# Steady radius of a self-catalysed nanowire

## Model and conventions

A vertical, isolated GaAs wire is a circular cylinder of radius $R$ with a liquid gallium drop on its flat top. The drop is a spherical cap whose base coincides with the top facet. Its contact angle $\beta$, measured through the liquid between the facet and the liquid surface, stays fixed.

The gallium and As$_2$ beams both arrive at an angle $\alpha$ to the wire axis, with $0<\alpha<\pi/2$, and substrate rotation averages them over azimuth. The fluxes $J_3$ (Ga atoms) and $J_5$ (As$_2$ molecules) count particles per unit time and per unit area normal to the beam.

An atomic current $I$ into the drop is expressed as an axial rate,

$$v=\frac{\Omega I}{\pi R^2},$$

where $\Omega$ is the crystal volume per Ga–As pair. It is the elongation rate that the current would sustain if each of its atoms entered the crystal with a partner of the other kind.

Further premises are these:

- All gallium that reaches the drop stays in it until it crystallises.
- A constant fraction $s$ of the arsenic atoms intercepted by the drop enters the crystal, and the rest evaporates. The arsenic stored in the drop does not change.
- Arsenic reaches the drop from the direct beam alone, and gallium is present in excess, so arsenic sets the elongation rate.
- Shadowing of the sidewall by the drop is left out.

## Problem 1. Direct supply to the drop

Let $\pi/2+\alpha\le\beta<\pi$. Find the direct gallium rate $v_3$ and the arsenic-limited consumption rate $v_5$, and show that neither depends on $R$.

### Solution

The base of the cap is a circle of radius $R$ on a sphere of radius $\rho$. The geometry of the contact angle gives

$$\rho=\frac{R}{\sin\beta}.$$

The beam lights those points of the sphere that lie within an angle $\pi/2$ of the direction towards the source. That direction is itself at an angle $\alpha$ from the upward axis. A lit point therefore has a polar angle of at most $\alpha+\pi/2$. The liquid surface extends to the polar angle $\beta$, which is at least as large, so the whole lit hemisphere is liquid.

A ray on its way to the drop comes from above its point of impact, and this point lies above the base plane. The wire thus blocks no ray. The intercepting area, projected normal to the beam, is the full disc

$$\pi\rho^2=\frac{\pi R^2}{\sin^2\beta}.$$

The gallium current is $J_3\pi\rho^2$. Each As$_2$ molecule carries two arsenic atoms, so the incorporated arsenic current is $2sJ_5\pi\rho^2$. Conversion to axial rates gives

$$v_3=\frac{\Omega J_3}{\sin^2\beta},\qquad v_5=\frac{2s\,\Omega J_5}{\sin^2\beta}.$$

Both currents scale as $R^2$, as does the area of the facet, and the radius cancels. Since each incorporated arsenic atom binds one gallium atom, $v_5$ is both the elongation rate and the rate at which gallium is consumed.

## Problem 2. Supply by sidewall diffusion

Gallium adatoms on the sidewall have a diffusion coefficient $D$ and a lifetime $\tau$ against desorption. The drop is a perfect sink and the foot of the wire, a distance $L$ below it, reflects adatoms. The radius varies little over the diffusion length $\lambda=\sqrt{D\tau}$, and the wire elongates by much less than $\lambda$ during $\tau$. Show that for $L\gg\lambda$ diffusion adds an axial rate $C/R$, and find $C$.

### Solution

First take the flux on the sidewall. A surface element whose normal makes an azimuthal angle $\varphi$ with the beam receives $J_3\sin\alpha\cos\varphi$ when $\cos\varphi>0$, and nothing otherwise. The average over a rotation is

$$j=\frac{J_3\sin\alpha}{2\pi}\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac{J_3\sin\alpha}{\pi}.$$

Let $z$ be the distance below the drop and $n(z)$ the adatom density per unit area. Because the wire elongates little during $\tau$, the density is quasi-steady:

$$D\frac{d^2n}{dz^2}-\frac{n}{\tau}+j=0,\qquad n(0)=0,\qquad n'(L)=0.$$

The solution is

$$n(z)=j\tau\left[1-\frac{\cosh\big((L-z)/\lambda\big)}{\cosh(L/\lambda)}\right].$$

The current into the drop per unit length of perimeter is

$$D\,n'(0)=\frac{D\tau j}{\lambda}\tanh\frac{L}{\lambda}=j\lambda\tanh\frac{L}{\lambda}.$$

For $L\gg\lambda$ the hyperbolic tangent tends to 1. Multiplication by the perimeter gives the total current $2\pi R\,j\lambda=2R\lambda J_3\sin\alpha$. As an axial rate this is

$$\frac{\Omega}{\pi R^2}\,2R\lambda J_3\sin\alpha=\frac{C}{R},\qquad C=\frac{2}{\pi}\,\lambda\,\Omega J_3\sin\alpha.$$

The perimeter grows as $R$ and the facet area as $R^2$, which leaves the factor $1/R$.

## Problem 3. From the gallium balance to the radius

Each gallium atom occupies a volume $\Omega_\ell$ in the liquid. The dissolved arsenic adds nothing to the volume of the drop. Derive the equation of motion of $R$ at fixed contact angle.

### Solution

With the height $y$ measured from the centre of the sphere, the cap runs from $y=\rho\cos\beta$ to $y=\rho$. Its volume is

$$V=\int_{\rho\cos\beta}^{\rho}\pi(\rho^2-y^2)\,dy=\frac{\pi R^3}{3}f(\beta),\qquad
f(\beta)=\frac{(1-\cos\beta)^2(2+\cos\beta)}{\sin^3\beta}.$$

The drop contains $N=V/\Omega_\ell$ gallium atoms. At fixed $\beta$ the function $f$ is constant, so

$$\frac{dN}{dt}=\frac{\pi R^2 f(\beta)}{\Omega_\ell}\frac{dR}{dt}.$$

The same quantity follows from the currents. Direct supply and diffusion add gallium, and crystallisation removes it:

$$\frac{dN}{dt}=\frac{\pi R^2}{\Omega}\left(v_3+\frac{C}{R}-v_5\right).$$

Equating the two expressions gives

$$\boxed{\frac{dR}{dt}=k\left(v_3-v_5+\frac{C}{R}\right),\qquad k=\frac{\Omega_\ell}{\Omega f(\beta)}}$$

The number $k$ is positive and dimensionless. It scales the speed of the change in radius, while the sign of the bracket sets the direction. As the base of the drop is the top facet, each new crystal layer takes the current value of $R$.

## Problem 4. Steady state, stability and unlimited widening

Let $C>0$. Find the steady radius and its stability, and determine what happens when $v_5\le v_3$.

### Solution

**Case $v_5>v_3$.** The bracket vanishes at one positive radius,

$$\boxed{R^*=\frac{C}{v_5-v_3}}$$

In terms of $R^*$ the equation of motion reads

$$\frac{dR}{dt}=k(v_5-v_3)\left(\frac{R^*}{R}-1\right).$$

The right-hand side is positive for $R<R^*$ and negative for $R>R^*$. Every positive initial radius therefore moves towards $R^*$. A small deviation $\delta=R-R^*$ obeys

$$\frac{d\delta}{dt}=-\frac{k(v_5-v_3)^2}{C}\,\delta,$$

so the steady state is stable. A wire that is too thin gains relatively more from its sidewall and widens. A wire that is too thick gains relatively less, its drop loses gallium, and it narrows.

**Case $v_5=v_3$.** The equation becomes $R\,dR/dt=kC$, and from an initial radius $R_0$

$$R(t)=\sqrt{R_0^2+2kCt}.$$

The radius grows without limit.

**Case $v_5<v_3$.** Both contributions to $dR/dt$ are positive. Since $C/R>0$,

$$R(t)>R_0+k(v_3-v_5)\,t\qquad(t>0),$$

and the radius again grows without limit. In these two cases the direct gallium beam alone covers the whole consumption, and the diffusing gallium accumulates in the drop.

**Dependence on the fluxes.** Define the effective ratio of arsenic to gallium atoms supplied directly,

$$F=\frac{v_5}{v_3}=\frac{2sJ_5}{J_3}.$$

Inserting $v_3$, $v_5$ and $C$ gives, for $F>1$,

$$R^*=\frac{2\lambda\sin\alpha\,\sin^2\beta}{\pi\,(F-1)}.$$

At fixed $\lambda$, $s$, $\alpha$ and $\beta$, the steady radius depends on the ratio of the fluxes and not on their common scale. Its logarithmic sensitivity is

$$\frac{d\ln R^*}{d\ln F}=-\frac{F}{F-1},$$

whose magnitude diverges as $F$ approaches 1 from above.

## Problem 5. Approach to the steady radius

For $v_5>v_3$, find $R(t)$ from an initial radius $R_0$. Find also the length of wire over which a small deviation falls by a factor $e$.

### Solution

Introduce the relative deviation and the time scale

$$u=\frac{R}{R^*}-1,\qquad T=\frac{R^*}{k(v_5-v_3)}.$$

The equation of motion becomes

$$T\frac{du}{dt}=\frac{1}{1+u}-1=-\frac{u}{1+u}.$$

For $u_0=R_0/R^*-1\ne0$, separation of variables gives

$$\int_{u_0}^{u}\left(\frac1{u'}+1\right)du'=-\frac tT,$$

and hence

$$u\,e^{u}=u_0\,e^{u_0}e^{-t/T}.$$

Positive radii have $u>-1$, which selects the principal branch $W$ of the Lambert function, defined by $W(x)e^{W(x)}=x$:

$$R(t)=R^*\left[1+W\!\left(u_0\,e^{u_0-t/T}\right)\right].$$

The formula also covers $u_0=0$, because $W(0)=0$. For small $u$ the equation of motion reduces to $du/dt=-u/T$, so $T$ is the relaxation time. The wire elongates at the rate $v_5$, and the corresponding relaxation length is

$$\ell=v_5T=\frac{R^*}{k}\,\frac{F}{F-1}.$$

## Problem 6. Self-catalysed GaAs with an As$_2$ beam

A GaAs wire has an initial radius of 40 nm and a length of 3000 nm. The beams arrive at $\alpha$ = 30° with $J_3$ = 3 × 10¹⁴ cm$^{-2}$ s$^{-1}$ of Ga and $J_5$ = 4.5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ of As$_2$.

The model parameters are assumed:

- contact angle $\beta$ = 135°;
- incorporated arsenic fraction $s$ = 0.8;
- sidewall diffusion length $\lambda$ = 500 nm;
- volume per pair in the crystal $\Omega$ = 0.045 nm$^3$;
- volume per gallium atom in the liquid $\Omega_\ell$ = 0.02 nm$^3$.

Find (a) the steady radius, (b) the radius after 3600 s, (c) the As$_2$ flux at which the steady radius ceases to exist, and (d) the As$_2$ flux that halves the steady radius.

### Solution

**(a)** The contact angle exceeds $\pi/2+\alpha$, so the interception formula of Problem 1 applies. The rates and the quantities derived from them are:

| Quantity | Value |
|---|---|
| Direct gallium rate $v_3$ | 0.270 nm/s |
| Arsenic-limited rate $v_5$ | 0.648 nm/s |
| Diffusion coefficient of the balance, $C$ | 21.5 nm$^2$/s |
| Effective ratio $F$ | 2.40 |
| Steady radius $R^*$ | 56.8 nm |
| Diffusion rate at the steady radius, $C/R^*$ | 0.378 nm/s |

Since $v_5>v_3$, the steady radius exists and is stable. At $R^*$ the direct and diffusive gallium rates add up to $v_5$. The volume $\Omega$ cancels in $R^*$, and $\Omega_\ell$ does not enter it.

The wire radius $R$ is varied in the plot of the gallium supply $v_3+C/R$ and the consumption $v_5$, with $J_3$ = 3 × 10¹⁴ cm$^{-2}$ s$^{-1}$, $J_5$ = 4.5 × 10¹⁴ cm$^{-2}$ s$^{-1}$, the angles and the model parameters held fixed at the values above. The supply falls towards $v_3$ as the wire becomes thicker and crosses $v_5$ once, at $R^*$ = 56.8 nm. To the left of the crossing the drop gains gallium and the wire widens; to the right it loses gallium and the wire narrows.

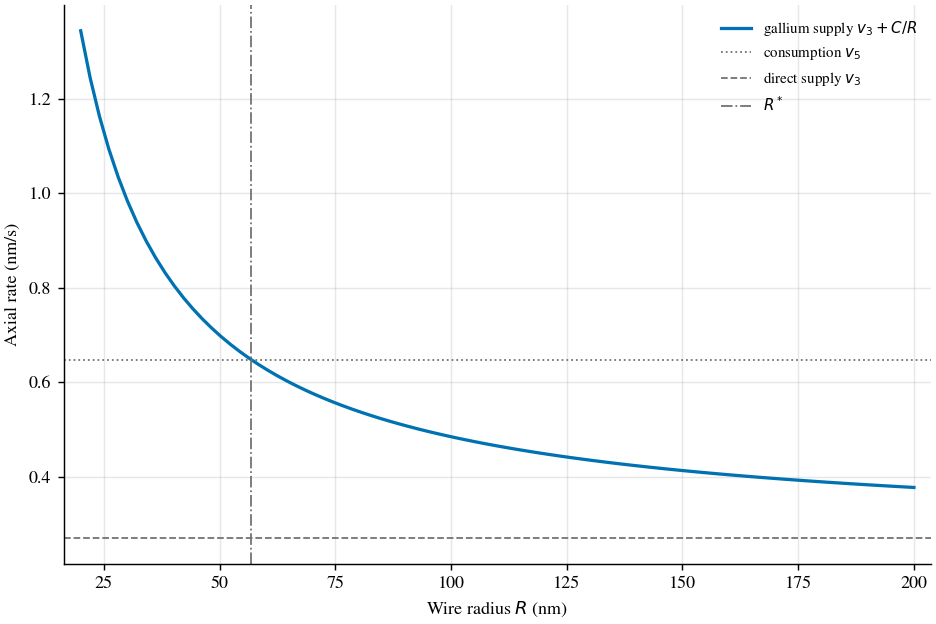

**(b)** The assumed contact angle gives $f$ = 10.7 and $k$ = 0.0417. The relaxation time is $T$ = 3610 s, and the relaxation length is $\ell$ = 2340 nm. The initial radius lies below $R^*$, so the wire widens. The Lambert formula gives

$R$ = 51.8 nm after 3600 s,

while the wire elongates by $v_5t$ = 2330 nm.

Two premises of Problem 2 can be tested with these values. The finite initial length lowers the diffusion current by the fraction $1-\tanh(L/\lambda)$ = 1.2 × 10⁻⁵, and this fraction shrinks as the wire elongates. The slope of the newly grown sidewall, $dR/dL=(dR/dt)/v_5$, is greatest at the start. The change in radius over one diffusion length, divided by $R_0$, is therefore at most 0.13 during this run. At the steady state the new sidewall has no taper.

**(c)** The steady radius diverges at $F=1$, that is, at

$$J_5^{\rm c}=\frac{J_3}{2s}.$$

This is 1.88 × 10¹⁴ cm$^{-2}$ s$^{-1}$. At this As$_2$ flux and below it, the drop and the wire widen without limit in the model.

**(d)** Halving $R^*$ requires doubling $F-1$. The new ratio is $2F-1$, and at fixed $J_3$ and $s$ the flux must become

$$J_5'=J_5\,\frac{2F-1}{F}.$$

This is 7.12 × 10¹⁴ cm$^{-2}$ s$^{-1}$, for which the steady radius is 28.4 nm. These radii, times and fluxes are results of the model with its assumed parameters.